Dear colleague,

The second-order M{\o}ller--Plesset (MP2) energy of a closed-shell molecule follows from its Hartree--Fock density matrix, its Fock matrix and the integrals over atomic orbitals, with no molecular orbital in the final formula. I derive this for you twice, first from the sum over orbitals and then from the motion of electron operators in imaginary time. I then say what each route assumes and evaluate the formula for a minimal-basis model of LiH.

\section*{Premises and statement}

I use atomic units, fixed nuclei and the nonrelativistic electronic Hamiltonian $H$, restricted to a finite basis of real atomic orbitals $\chi_m$. The indices $m,n,l,s$ run over this basis. The overlap matrix is $S$, the matrix of kinetic energy and nuclear attraction is $h$, and the repulsion integrals are
\begin{equation}
(mn|ls)=\iint\frac{\chi_m(\mathbf r)\chi_n(\mathbf r)\,\chi_l(\mathbf r')\chi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
They are unchanged when the two indices of a pair, or the two pairs, are exchanged. I ask you to grant four premises.

(A) The basis is linearly independent, so that $S$ is positive definite and has an inverse.

(B) The reference state $\Phi$ of the $N$ electrons is one Slater determinant of $N/2$ doubly occupied real orbitals. Its density matrix $P$ refers to one spin: the electron density is $2\sum_{mn}P_{mn}\chi_m\chi_n$, so you must halve a spin-summed matrix before using it here. The matrix $P$ is symmetric and obeys $PSP=P$. With $Q=S^{-1}-P$ this gives
\begin{equation}\label{proj}
PSQ=QSP=0,\qquad QSQ=Q,\qquad PS+QS=1 .
\end{equation}
Thus $PS$ and $QS$ project a vector of basis coefficients on the occupied and on the virtual space.

(C) The determinant solves the Hartree--Fock equations, $FPS=SPF$, with the Fock matrix
\begin{equation}\label{fock}
F_{mn}=h_{mn}+\sum_{ls}P_{ls}\,[2(mn|ls)-(ms|ln)] .
\end{equation}
Multiplying $FPS=SPF$ by $Q$ on the left and by $P$ on the right gives $QFP=0$. For any real number $\mu$ the matrix $G=F-\mu S$ therefore obeys
\begin{equation}\label{block}
QGP=PGQ=0 .
\end{equation}

(D) There is a gap: for some $\mu$ and some $g>0$,
\begin{equation}\label{gap}
\begin{aligned}
v^TGv&\le -g\,v^TSv &&\text{if } v=PSv,\\
v^TGv&\ge +g\,v^TSv &&\text{if } v=QSv .
\end{aligned}
\end{equation}

Let $\hat F$ be the sum of the Fock operators of all electrons. The MP2 correlation energy $E_2$ is the coefficient of $\lambda^2$ in that eigenvalue $E(\lambda)$ of $\hat F+\lambda(H-\hat F)$ whose eigenvector is $\Phi$ at $\lambda=0$. The result to be proved is that the two pseudo-densities
\begin{equation}\label{XY}
X(t)=e^{tPG}P,\qquad Y(t)=e^{-tQG}Q
\end{equation}
satisfy $X(t)SY(t)=0$ and give
\begin{equation}\label{E2}
\begin{aligned}
E_2&=-\int_0^\infty I(t)\,dt,\\
I(t)&=\sum_{mnls}(\underline m\,\overline n|\underline l\,\overline s)\,[2(mn|ls)-(ms|ln)] .
\end{aligned}
\end{equation}
Here $t$ is an inverse energy, the exponentials are matrix exponentials, an underlined index is transformed with $X(t)$, and an overlined one with $Y(t)$:
\begin{equation}\label{trans}
(\underline m\,\overline n|\underline l\,\overline s)=\sum_{m'n'l's'}X_{mm'}Y_{nn'}X_{ll'}Y_{ss'}\,(m'n'|l's') .
\end{equation}

\section*{First derivation: from the sum over orbitals}

By (C) the matrices $S^{-1}F$ and $PS$ commute, since their product in either order is $PF$. Both are self-adjoint in the scalar product $v^TSv'$. They therefore have a common set of eigenvectors $C_p$, the canonical orbitals, with
\begin{equation}\label{roothaan}
FC_p=\varepsilon_pSC_p,\qquad C_p^TSC_q=\delta_{pq} .
\end{equation}
I write $i,j$ for the occupied orbitals, on which $PS$ has the eigenvalue 1, and $a,b$ for the virtual ones, on which it has the eigenvalue 0. Completeness reads $\sum_pC_pC_p^T=S^{-1}$. Multiplying it by $PS$ and by $QS$ gives
\begin{equation}\label{PQ}
P=\sum_iC_iC_i^T,\qquad Q=\sum_aC_aC_a^T .
\end{equation}
Premise (D), applied to these vectors, says $\varepsilon_i\le\mu-g$ and $\varepsilon_a\ge\mu+g$. Hence $\Phi$ is the nondegenerate ground state of $\hat F$ for $N$ electrons, and a double excitation costs
\begin{equation}
\Delta=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j\ge4g .
\end{equation}

In Rayleigh--Schr\"odinger perturbation theory each excited determinant contributes to $E_2$ minus its squared coupling to $\Phi$, divided by its excitation energy. By the Slater--Condon rules a single excitation couples through $C_a^TFC_i$, which is zero (Brillouin's theorem), and excitations of more than two electrons do not couple. A double excitation of electrons with opposite spins couples through $(ia|jb)$, the repulsion integral over canonical orbitals. For equal spins the coupling is $(ia|jb)-(ib|ja)$; there are two spin directions, and an unrestricted sum over $i,j,a,b$ counts each such determinant four times. So
\begin{equation}
E_2=-\sum_{ijab}\frac{(ia|jb)^2+\tfrac12[(ia|jb)-(ib|ja)]^2}{\Delta} .
\end{equation}
Expand the square and exchange the names $a$ and $b$ in the term $(ib|ja)^2$, which leaves $\Delta$ unchanged:
\begin{equation}\label{mo}
E_2=-\sum_{ijab}\frac{(ia|jb)\,[2(ia|jb)-(ib|ja)]}{\Delta} .
\end{equation}

The denominator ties the four orbital sums together. Because it is positive, a Laplace integral separates it into one factor for each orbital:
\begin{equation}\label{laplace}
\frac1\Delta=\int_0^\infty e^{t(\varepsilon_i-\mu)}\,e^{-t(\varepsilon_a-\mu)}\,e^{t(\varepsilon_j-\mu)}\,e^{-t(\varepsilon_b-\mu)}\,dt .
\end{equation}
The four terms in $\mu$ cancel in the total exponent. Next write both factors of the numerator in the atomic basis, with $C_{mp}$ the $m$th component of $C_p$:
\begin{equation}
\begin{aligned}
(ia|jb)&=\sum_{m'n'l's'}C_{m'i}C_{n'a}C_{l'j}C_{s'b}\,(m'n'|l's'),\\
2(ia|jb)-(ib|ja)&=\sum_{mnls}C_{mi}C_{na}C_{lj}C_{sb}\,[2(mn|ls)-(ms|ln)] .
\end{aligned}
\end{equation}
All sums are finite, so you may take them inside the integral. The index $i$ then occurs in the single combination $C_{mi}C_{m'i}e^{t(\varepsilon_i-\mu)}$, and likewise for $j$, $a$ and $b$. Carrying out the four orbital sums gives \eqref{E2} and \eqref{trans} with
\begin{equation}\label{spectral}
X(t)=\sum_iC_iC_i^T\,e^{t(\varepsilon_i-\mu)},\qquad
Y(t)=\sum_aC_aC_a^T\,e^{-t(\varepsilon_a-\mu)} .
\end{equation}

It remains to remove the orbitals from these two matrices. Equation \eqref{roothaan} gives $GC_p=(\varepsilon_p-\mu)SC_p$. Together with $PSC_i=C_i$ and $QSC_a=C_a$ this yields
\begin{equation}
PG\,C_i=(\varepsilon_i-\mu)\,C_i,\qquad QG\,C_a=(\varepsilon_a-\mu)\,C_a .
\end{equation}
Applying the exponential series term by term, we obtain
\begin{equation}
e^{tPG}C_i=e^{t(\varepsilon_i-\mu)}C_i,\qquad e^{-tQG}C_a=e^{-t(\varepsilon_a-\mu)}C_a .
\end{equation}
Multiply the first equation on the right by $C_i^T$ and sum over $i$; multiply the second by $C_a^T$ and sum over $a$. By \eqref{PQ} the left sides become the matrices \eqref{XY}, while the right sides are \eqref{spectral}. Finally, every term of $XSY$ contains a factor $C_i^TSC_a=0$, which completes the first proof.

\section*{Second derivation: operators in imaginary time}

This time I introduce no eigenvector of $F$. Expand the field operator for spin $\sigma$ as $\sum_m\chi_m(\mathbf r)\,c_{m\sigma}$. The combinations $S^{1/2}c$ belong to the orthonormal functions $\chi S^{-1/2}$ and obey the canonical anticommutation rules. With angle brackets for expectation values in $\Phi$,
\begin{equation}\label{anti}
\begin{gathered}
\{c_{m\sigma},c^\dagger_{n\tau}\}=\delta_{\sigma\tau}(S^{-1})_{mn},\\
\langle c^\dagger_{m\sigma}c_{n\tau}\rangle=\delta_{\sigma\tau}P_{mn},\qquad
\langle c_{m\sigma}c^\dagger_{n\tau}\rangle=\delta_{\sigma\tau}Q_{mn} .
\end{gathered}
\end{equation}
The second relation is the definition of the density matrix, and the third follows from the other two.

For each spin, regard $c$ and $c^\dagger$ as columns and define $u=QSc$ and $w=PSc^\dagger$, so that $c=u+w^\dagger$. The squared norms of $u_m\Phi$ and $w_m\Phi$ are diagonal elements of $QSPSQ$ and $PSQSP$, which vanish by \eqref{proj}. Thus $\Phi$ is the vacuum of $u$ and $w$, which annihilate particles in the virtual space and holes in the occupied space. Colons will denote normal order with respect to this vacuum.

Apply Wick's theorem to the electron repulsion in $H$. The terms with two contractions are constants. Those with one contraction add the Coulomb and exchange terms of \eqref{fock} to $h$. What remains is the normally ordered repulsion $V$:
\begin{equation}
\begin{gathered}
H=\text{constant}+\hat F+V,\qquad \hat F=\sum_{mn\sigma}F_{mn}\,c^\dagger_{m\sigma}c_{n\sigma},\\
V=\frac12\sum_{mnls}\sum_{\sigma\tau}(mn|ls)\,{:}\,c^\dagger_{m\sigma}c^\dagger_{l\tau}c_{s\tau}c_{n\sigma}\,{:}\;.
\end{gathered}
\end{equation}
The constant enters $E(\lambda)$ linearly and does not affect $E_2$. At fixed $N$ we may also replace $\hat F$ by $K=\hat F-\mu\hat N$, where $\hat N$ is the electron number operator, whose matrix is $S$. The matrix of $K$ is then $G$. On inserting $c=u+w^\dagger$, the terms that create or destroy a particle together with a hole drop out by \eqref{block}, and with $K_0=\langle K\rangle$,
\begin{equation}\label{K}
K-K_0=\sum_{mn\sigma}G_{mn}\,(u^\dagger_{m\sigma}u_{n\sigma}-w^\dagger_{m\sigma}w_{n\sigma}) .
\end{equation}
The operators $\sum S_{mn}u^\dagger_{m\sigma}u_{n\sigma}$ and $\sum S_{mn}w^\dagger_{m\sigma}w_{n\sigma}$ count the particles and the holes. By \eqref{gap}, $K-K_0$ is therefore at least $g$ times their total number, and $\Phi$ is its nondegenerate ground state.

In $V\Phi$ every term that contains an annihilator $u$ or $w$ vanishes, which leaves states of two particles and two holes. The operator \eqref{K} maps this space into itself and is at least $4g$ there. Its inverse on that space is thus the integral of its exponential, and second-order perturbation theory gives
\begin{equation}\label{corr}
\begin{aligned}
E_2&=-\langle V(K-K_0)^{-1}V\rangle=-\int_0^\infty\langle Ve^{-t(K-K_0)}V\rangle\,dt\\
&=-\int_0^\infty\langle V(t)V\rangle\,dt .
\end{aligned}
\end{equation}
Here $O(t)=e^{tK}Oe^{-tK}$ for any operator $O$; in particular $c^\dagger(t)$ means the evolved $c^\dagger$.

The anticommutator in \eqref{anti} gives $[K,c]=-S^{-1}Gc$ and $[K,c^\dagger]=S^{-1}Gc^\dagger$. The equations of motion $dO/dt=[K,O]$ are therefore linear, with the solutions
\begin{equation}\label{motion}
c(t)=e^{-tS^{-1}G}c,\qquad c^\dagger(t)=e^{tS^{-1}G}c^\dagger .
\end{equation}
The contractions between the times $t$ and $0$ follow from \eqref{anti}:
\begin{equation}\label{contr}
\begin{aligned}
\langle c^\dagger_{m\sigma}(t)\,c_{n\tau}\rangle&=\delta_{\sigma\tau}\,(e^{tS^{-1}G}P)_{mn},\\
\langle c_{m\sigma}(t)\,c^\dagger_{n\tau}\rangle&=\delta_{\sigma\tau}\,(e^{-tS^{-1}G}Q)_{mn} .
\end{aligned}
\end{equation}
Now $S^{-1}=P+Q$ and \eqref{block} give $S^{-1}GP=PGP$. The right side again begins with $P$, so induction yields $(S^{-1}G)^kP=(PG)^kP=P(GP)^k$ for every power $k$. The same argument holds with $Q$ in place of $P$. Summing the series,
\begin{equation}\label{both}
\begin{aligned}
e^{tS^{-1}G}P&=e^{tPG}P=Pe^{tGP}=X(t),\\
e^{-tS^{-1}G}Q&=e^{-tQG}Q=Qe^{-tGQ}=Y(t) .
\end{aligned}
\end{equation}
You can thus read $X$ as the propagator of a hole and $Y$ as that of a particle. Both are symmetric by \eqref{both}, and
\begin{equation}\label{orth}
XSY=e^{tPG}\,(PSQ)\,e^{-tGQ}=0 .
\end{equation}

Since $K$ does not mix creators with annihilators of particles or holes, $V(t)$ is still in normal order. By Wick's theorem, $\langle V(t)V\rangle$ is then the sum of the complete contractions that join $V(t)$ to $V$. Give the indices of the second factor primes. The two operators $c^\dagger(t)$ can be joined to the two $c$ in two ways of opposite sign, and so can the two $c(t)$ to the two $c^\dagger$. Hence
\begin{equation}
\begin{gathered}
\langle V(t)V\rangle=\frac14\sum(mn|ls)\,(m'n'|l's')\,\mathcal X\,\mathcal Y,\\
\mathcal X=X_{mn'}X_{ls'}\,\delta_\parallel-X_{ms'}X_{ln'}\,\delta_\times,\\
\mathcal Y=Y_{nm'}Y_{sl'}\,\delta_\parallel-Y_{nl'}Y_{sm'}\,\delta_\times,
\end{gathered}
\end{equation}
where the sum runs over all basis and spin indices, $\delta_\parallel=\delta_{\sigma\sigma'}\delta_{\tau\tau'}$ and $\delta_\times=\delta_{\sigma\tau'}\delta_{\tau\sigma'}$. The spin sums of $\delta_\parallel^2$ and of $\delta_\times^2$ are each 4, and that of $\delta_\parallel\delta_\times$ is 2. Exchanging the two pairs of the primed integral shows that the two positive products are equal, and that the two negative ones are equal. In the notation \eqref{trans},
\begin{equation}
\langle V(t)V\rangle=\frac14\sum_{mnls}(mn|ls)\,[\,8(\underline m\,\overline n|\underline l\,\overline s)-4(\underline m\,\overline s|\underline l\,\overline n)\,] .
\end{equation}
Exchange the names $n$ and $s$ in the last term. The right side becomes $I(t)$, and \eqref{corr} becomes \eqref{E2}, which completes the second proof.

\section*{What each route assumes}

Both routes rest on (A) to (D), and neither uses a result of the other. Neither requires the perturbation series to converge at $\lambda=1$, because $E_2$ is a Taylor coefficient at $\lambda=0$.

The first route takes the spectral theorem and the Slater--Condon rules as its tools. It needs the canonical orbitals to exist, although you need not compute them to use \eqref{XY}. Premise (C) enters twice: it makes the orbitals common eigenvectors of $S^{-1}F$ and $PS$, and it removes the single excitations. Premise (D) makes the reference state nondegenerate and every $\Delta$ positive, so that \eqref{laplace} converges. Expanding $v$ in the orbitals shows that (D) holds precisely when the highest occupied level lies below the lowest virtual one, with $\mu$ anywhere between them.

The second route takes the anticommutation rules and Wick's theorem as its tools. It needs $\Phi$ to be a determinant, so that Wick's theorem applies, and $\hat F$ to be a one-electron operator, so that the equations of motion close on the operators $c$. Premise (C) again enters twice: it removes the mixed terms from \eqref{K}, and it allows $S^{-1}$ to be replaced by $P$ or $Q$ in \eqref{both}. Premise (D) enters as an inequality between operators, with no individual level or denominator appearing.

The orthogonality \eqref{orth} of the matrices \eqref{XY} needs (A) and (B) alone. Finding $XSY=0$ therefore does not tell you that the Hartree--Fock equations are solved. If (C) is dropped, the first expressions in the upper line of \eqref{both} differ by
\begin{equation}
e^{tS^{-1}G}P-e^{tPG}P=t\,QFP+O(t^2),
\end{equation}
so $QFP$ is the matrix for you to check.

The value of $\mu$ has no effect on the energy. Since $PS$ and $QS$ act as the identity on their own spaces, replacing $\mu$ by $\mu+\zeta$ multiplies $X$ by $e^{-t\zeta}$ and $Y$ by $e^{t\zeta}$, and $I(t)$ contains two factors of each. By \eqref{spectral}, a choice of $\mu$ inside the gap makes $X$ and $Y$ decay separately, at least as fast as $e^{-gt}$.

\section*{A minimal-basis model of LiH}

Take four electrons and nuclei of charges $Z_A=3$ and 1 on the $z$ axis, at an assumed distance of 3.0 bohr. The basis consists of three normalised Gaussians proportional to $e^{-\alpha_mr^2}$, with $r$ measured from the centre $z_m$. Their assumed exponents are 2.0 and 0.05 bohr$^{-2}$ for the $1s$ and $2s$ functions of Li ($m=1,2$) and 0.3 bohr$^{-2}$ for the $1s$ function of H ($m=3$). All numbers below belong to this model.

For a pair $mn$ put $\gamma=\alpha_m+\alpha_n$, $\xi=\alpha_m\alpha_n/\gamma$, $d=z_m-z_n$ and $z_{mn}=(\alpha_mz_m+\alpha_nz_n)/\gamma$, and let $\gamma'$ belong to the pair $ls$. The Gaussian product theorem gives
\begin{equation}
\begin{aligned}
S_{mn}&=\bigl(2\sqrt{\alpha_m\alpha_n}/\gamma\bigr)^{3/2}e^{-\xi d^2},\\
h_{mn}&=S_{mn}\Bigl[\xi(3-2\xi d^2)-\sum_AZ_A\,U(\gamma,|z_{mn}-z_A|)\Bigr],\\
(mn|ls)&=S_{mn}S_{ls}\,U\Bigl(\frac{\gamma\gamma'}{\gamma+\gamma'},|z_{mn}-z_{ls}|\Bigr),
\end{aligned}
\end{equation}
where $z_A$ is the position of nucleus $A$, $U(\gamma,r)=\operatorname{erf}(\sqrt\gamma\,r)/r$ and $U(\gamma,0)=2\sqrt{\gamma/\pi}$.

Iterating \eqref{fock}, \eqref{roothaan} and \eqref{PQ} to self-consistency gives occupied levels at $-1.8743$ and $-0.2580$ hartree and a virtual level at $0.1345$ hartree. Premise (D) holds with the midpoint $\mu=-0.0618$ hartree and $g=0.1962$ hartree. The table lists the independent elements of the symmetric matrices, with $F$ in hartree and the pseudo-densities computed from \eqref{XY} at $t=1$ hartree$^{-1}$.

\begin{center}
\begin{tabular}{crrrrr}
$mn$ & $S$ & $F$ & $P$ & $X$ & $Y$\\
\hline
11 & $1.0000$ & $-1.8447$ & $0.9863$ & $0.1918$ & $0.0364$\\
12 & $0.1714$ & $-0.5408$ & $0.0254$ & $-0.0616$ & $-0.1722$\\
13 & $0.0528$ & $-0.1709$ & $-0.1526$ & $-0.1281$ & $0.1409$\\
22 & $1.0000$ & $-0.2421$ & $0.2298$ & $0.1779$ & $0.8148$\\
23 & $0.3981$ & $-0.2611$ & $0.3349$ & $0.2749$ & $-0.6668$\\
33 & $1.0000$ & $-0.2040$ & $0.5247$ & $0.4312$ & $0.5457$
\end{tabular}
\end{center}

The orbital sums \eqref{spectral} and the propagators in \eqref{contr} reproduce the last two columns.

For the integral over $t$ you need just one pair of matrix exponentials, because \eqref{both}, $PSP=P$ and $QSQ=Q$ give
\begin{equation}
X(2t)=X(t)\,S\,X(t),\qquad Y(2t)=Y(t)\,S\,Y(t) .
\end{equation}
I use the trapezoidal rule in $\ln t$ with step $\ln2$, whose nodes are $t_k=2^kt_0$, and take $t_0=2^{-8}$ hartree$^{-1}$. I stop at $k=13$ and replace $I(t_k)$ by $I(0)$ for the nodes with $k<0$, whose $t_k$ add up to $t_0$:
\begin{equation}
E_2\approx-\ln2\,\Bigl[t_0I(0)+\sum_{k=0}^{13}t_kI(t_k)\Bigr] .
\end{equation}
This gives $-0.0091635$ hartree from $P$, $F$, $S$ and the repulsion integrals. The orbital sum \eqref{mo} gives $-0.0091635$ hartree. A third value comes from the definition of $E_2$: diagonalising $\hat F+\lambda(H-\hat F)$ among the nine determinants with two electrons of each spin and forming $[E(\lambda)+E(-\lambda)-2E(0)]/(2\lambda^2)$ at $\lambda=0.002$ gives $-0.0091635$ hartree. The three values agree to within one part in $10^4$.

The pseudo-densities and the orbital sum also agree node by node, as the figure shows for $t\,I(t)$ at the distance of 3.0 bohr: the points come from $X(t_k)$ and $Y(t_k)$, and the curve from the terms of \eqref{mo} with $te^{-t\Delta}$ in place of $1/\Delta$. The area under the curve, measured in $\ln t$, is $-E_2$. You can see that it peaks near $t=1/(4g)=1.27$ hartree$^{-1}$, the inverse of the smallest $\Delta$, and falls off on both sides, so that few nodes suffice.

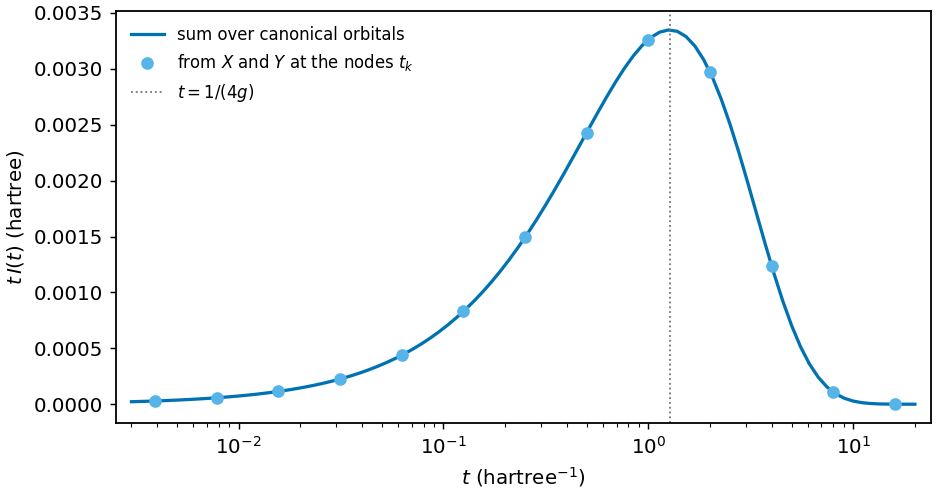

